# The solvent-free mouth in the methanol exchange time

Dear colleague,

The exchange time for your porous silicon layers rests on a boundary condition at the top surface: methanol concentration zero there from the first instant. A film of unrenewed fluid above the layer breaks that condition. To first order, the film acts as extra layer depth, and the time it adds does not depend on the diffusivity inside the pores.

## The model and its ideal result

Let a porous layer of thickness $H$ lie on a solid wafer. The coordinate $x$ runs from the closed bottom, $x=0$, to the mouth, $x=H$. Let $c(x,t)$ be the methanol concentration in the pore fluid, averaged over many pores, and let $\varphi$ be the porosity. I define the effective diffusivity $D$ by the flux per unit area of layer,

$$
J=-\varphi D\,\frac{\partial c}{\partial x}.
$$

The pore fluid holds $\varphi c$ per unit volume of layer, so the balance of methanol gives

$$
\frac{\partial c}{\partial t}=D\,\frac{\partial^2 c}{\partial x^2},\qquad
\left.\frac{\partial c}{\partial x}\right|_{x=0}=0 .
$$

The premises are constant $D$ and $\varphi$, a single fluid phase, no flow inside the pores, no adsorption on the pore walls and a uniform initial concentration $c_0$. The solvent fraction $f$ means $c(0,t)/c_0$, the fraction left at the bottom.

The closed bottom selects the modes $\cos(\mu x/H)\,e^{-\mu^2Dt/H^2}$. The mouth fixes $\mu$. If $c(H,t)=0$, then $\cos\mu=0$, and projecting the uniform initial state on the modes gives

$$
\frac{c(0,t)}{c_0}=\frac4\pi\sum_{n=0}^{\infty}\frac{(-1)^n}{2n+1}
\exp\!\left[-\frac{(2n+1)^2\pi^2Dt}{4H^2}\right].
$$

Keeping the first term and solving for the time yields

$$
t_0=\frac{4H^2}{\pi^2D}\,\Lambda,\qquad
\Lambda=\ln\frac{4}{\pi f}.
$$

The terms alternate in sign and decrease in size, so the error of the first term is smaller than the second term. At $t_0$ the ratio of the second term to the first is $\tfrac13(\pi f/4)^8$ in magnitude.

## What replaces the perfect sink

Now let a film of thickness $\delta$ lie between the mouth and a stream of methanol-free carbon dioxide. Methanol crosses the film by diffusion with diffusivity $D_0$. The pores are taken to be fine on the scale of $\delta$, so that the film sees a uniform surface. I first take the film profile as stationary, which makes it linear. Equal flux on both sides of the mouth requires

$$
-\varphi D\left.\frac{\partial c}{\partial x}\right|_{H}
=\frac{D_0}{\delta}\,c(H,t).
$$

With the length

$$
\ell=\frac{\varphi D}{D_0}\,\delta ,
$$

this condition reads

$$
c(H,t)+\ell\left.\frac{\partial c}{\partial x}\right|_{H}=0 .
$$

The tangent to the pore profile at the mouth therefore reaches zero at $x=H+\ell$. The perfect sink is the limit $\ell\to0$.

## The first correction

Write $\varepsilon=\ell/H$. Inserting the cosine mode into the new condition gives

$$
\varepsilon\,\mu\tan\mu=1 .
$$

The lowest root lies just below $\pi/2$ for small $\varepsilon$. Set $\mu=\pi/2-d$. Since $\varepsilon\mu=\cot\mu=\tan d$,

$$
\mu(1+\varepsilon)=\frac\pi2-d+\tan d
=\frac\pi2+\frac{d^3}{3}+\dots
$$

Here $d$ is of order $\varepsilon$, so

$$
\mu=\frac{\pi}{2(1+\varepsilon)}+O(\varepsilon^3).
$$

The decay rate $\mu^2D/H^2$ thus becomes $\pi^2D/[4(H+\ell)^2]$ through second order in $\varepsilon$. In the rate, the film is an added depth $\ell$.

The amplitude of the mode could also change the time. The modes remain orthogonal under the new condition, and the projection of the uniform initial state gives

$$
A=\frac{\int_0^1\cos(\mu u)\,du}{\int_0^1\cos^2(\mu u)\,du}
=\frac{2\sin\mu}{\mu+\sin\mu\cos\mu}.
$$

At $\mu=\pi/2$ the derivatives of both $\sin\mu$ and $\mu+\sin\mu\cos\mu$ vanish. Hence $A$ has no first-order correction. Its expansion is

$$
A=\frac4\pi\left(1-\frac{\pi^2\varepsilon^2}{8}+\dots\right).
$$

The second root exceeds $\pi$ while the first is below $\pi/2$, so the second mode decays more than four times as fast as the first. At late times the first mode gives

$$
t=\frac{H^2}{\mu^2D}\,\ln\frac{A}{f}.
$$

Expanding this at fixed $f$,

$$
\frac{t}{t_0}=1+2\varepsilon+\left(1-\frac{\pi^2}{8\Lambda}\right)\varepsilon^2+O(\varepsilon^3).
$$

The first correction to the exchange time is therefore

$$
\boxed{\;\Delta t=2\varepsilon\,t_0=\frac{8\,\varphi H\delta}{\pi^2D_0}\,\Lambda\;}
$$

The pore diffusivity has cancelled. A smaller $D$ lengthens $t_0$, but it also reduces the flux that the film must carry, and in $\Delta t$ the two effects compensate.

## Size for a porous silicon layer

Take a model layer with $H$ = 100 µm and a target $f$ = 0.001. I assume a porosity of 0.75, an effective methanol diffusivity $D$ = 4 × 10⁻⁹ m²/s in the pores, a diffusivity $D_0$ = 2 × 10⁻⁸ m²/s in the film, and a film thickness $\delta$ = 50 µm. The times below belong to this model.

The added depth is $\ell$ = 7.50 µm, so $\varepsilon$ = 0.0750. The ideal time is 7.24 s and the first correction is 1.09 s, or 15 % of the ideal time. The corrected time is 8.33 s. Solving $\varepsilon\mu\tan\mu=1$ numerically and using the amplitude $A$ gives 8.36 s. The first-order result is thus short by 0.36 %.

With the same film and the same target, other layer thicknesses give:

| $H$ (µm) | ideal $t_0$ (s) | correction $\Delta t$ (s) | $t_0+\Delta t$ (s) | time from the root (s) |
|---|---|---|---|---|
| 50 | 1.81 | 0.543 | 2.35 | 2.38 |
| 100 | 7.24 | 1.09 | 8.33 | 8.36 |
| 200 | 29.0 | 2.17 | 31.1 | 31.2 |

The ideal time grows as $H^2$ and the correction as $H$. The relative correction therefore falls as $1/H$, and the thinner layer is the more sensitive one.

## What happens if you stop at the ideal time

If the exchange ends at $t_0$ although the film is present, the first mode leaves a fraction $f_{\rm left}$ at the bottom, with

$$
\frac{f_{\rm left}}{f}=\frac{\pi A}{4}
\exp\!\left[\Lambda\left(1-\frac{4\mu^2}{\pi^2}\right)\right].
$$

For the 100 µm layer this ratio is 2.60: the bottom holds that many times the intended methanol concentration. The first-order shift of the exponent is $2\varepsilon\Lambda$, so at fixed $\varepsilon$ a stricter target makes the ratio larger.

You can also turn the correction into a condition on the film. If the added time is to stay below a fraction $q$ of $t_0$, the first-order result demands

$$
\delta<\frac{q\,H D_0}{2\varphi D}.
$$

For $q$ = 5 % and the model layer, the bound is 16.7 µm.

## Does the film's own response matter?

I took the film profile as stationary. To see what this leaves out, let the film obey its own diffusion equation. With $y$ measured upward from the mouth, a decaying mode that vanishes at the stream has the film profile $\sin[\kappa(\delta-y)]$, where $D_0\kappa^2=\mu^2D/H^2$. The flux into the film per unit concentration at the mouth is then $D_0\kappa\cot(\kappa\delta)$ instead of $D_0/\delta$. With $s=\kappa\delta$, the root condition becomes

$$
\varepsilon\,\mu\tan\mu=s\cot s=1-\frac{s^2}{3}+\dots,
\qquad
s=\mu\,\frac{\delta}{H}\sqrt{\frac{D}{D_0}} .
$$

The effect is to replace $\varepsilon$ by $\varepsilon(1+s^2/3)$ at leading order. Because $s$ is proportional to $\delta$, this changes the decay rate in third order in $\delta$ and leaves its first correction intact. For the model layer, the numerical root of the two-layer condition lengthens the decay time $H^2/(\mu^2D)$ by 0.51 % relative to the stationary film.

## How to separate the film from the pores

Suppose you measure the time to reach the same $f$ on layers of different thickness, with the same porosity, pore structure and flow above them. Dividing the first-order time by $H$ gives

$$
\frac{t}{H}=\frac{4\Lambda}{\pi^2D}\,H+\frac{8\varphi\Lambda}{\pi^2D_0}\,\delta .
$$

This is a straight line in $H$. Its slope yields $D$, free of the film, and its intercept yields $\varphi\delta/D_0$, free of the pore diffusivity. If you instead insert a single measured time into the ideal formula, you obtain to first order the apparent diffusivity

$$
D_{\rm app}=\frac{D}{1+2\varepsilon}.
$$

For the model layer that is 3.48 × 10⁻⁹ m²/s in place of the assumed 4 × 10⁻⁹ m²/s. The apparent value depends on $H$ through $\varepsilon$, so two thicknesses analysed with the ideal formula would give two different diffusivities for the same pore structure. The line in $H$ removes that contradiction at first order.

Dividing the exchange time by $H$ gives the lines plotted here, with $\delta$ = 50 µm, $\varphi$ = 0.75, $D$ = 4 × 10⁻⁹ m²/s, $D_0$ = 2 × 10⁻⁸ m²/s and $f$ = 0.001 held fixed. The first-order line runs parallel to the ideal one, raised by the constant film term. The time from the root stays close to it in thick layers and bends above it in thin ones.

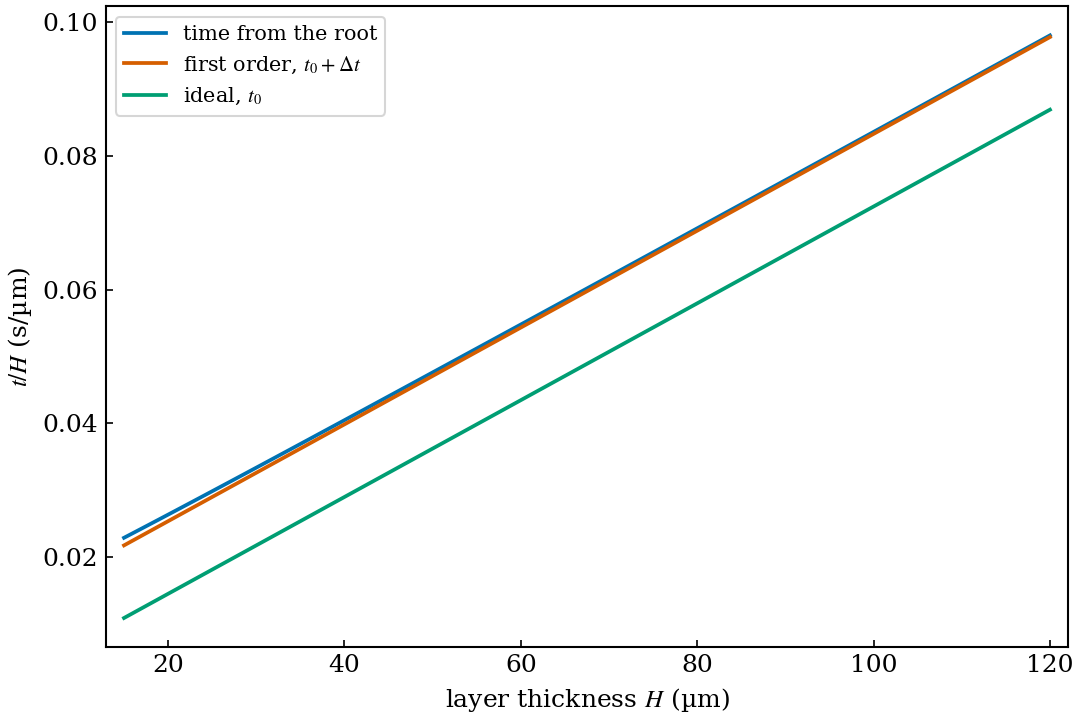

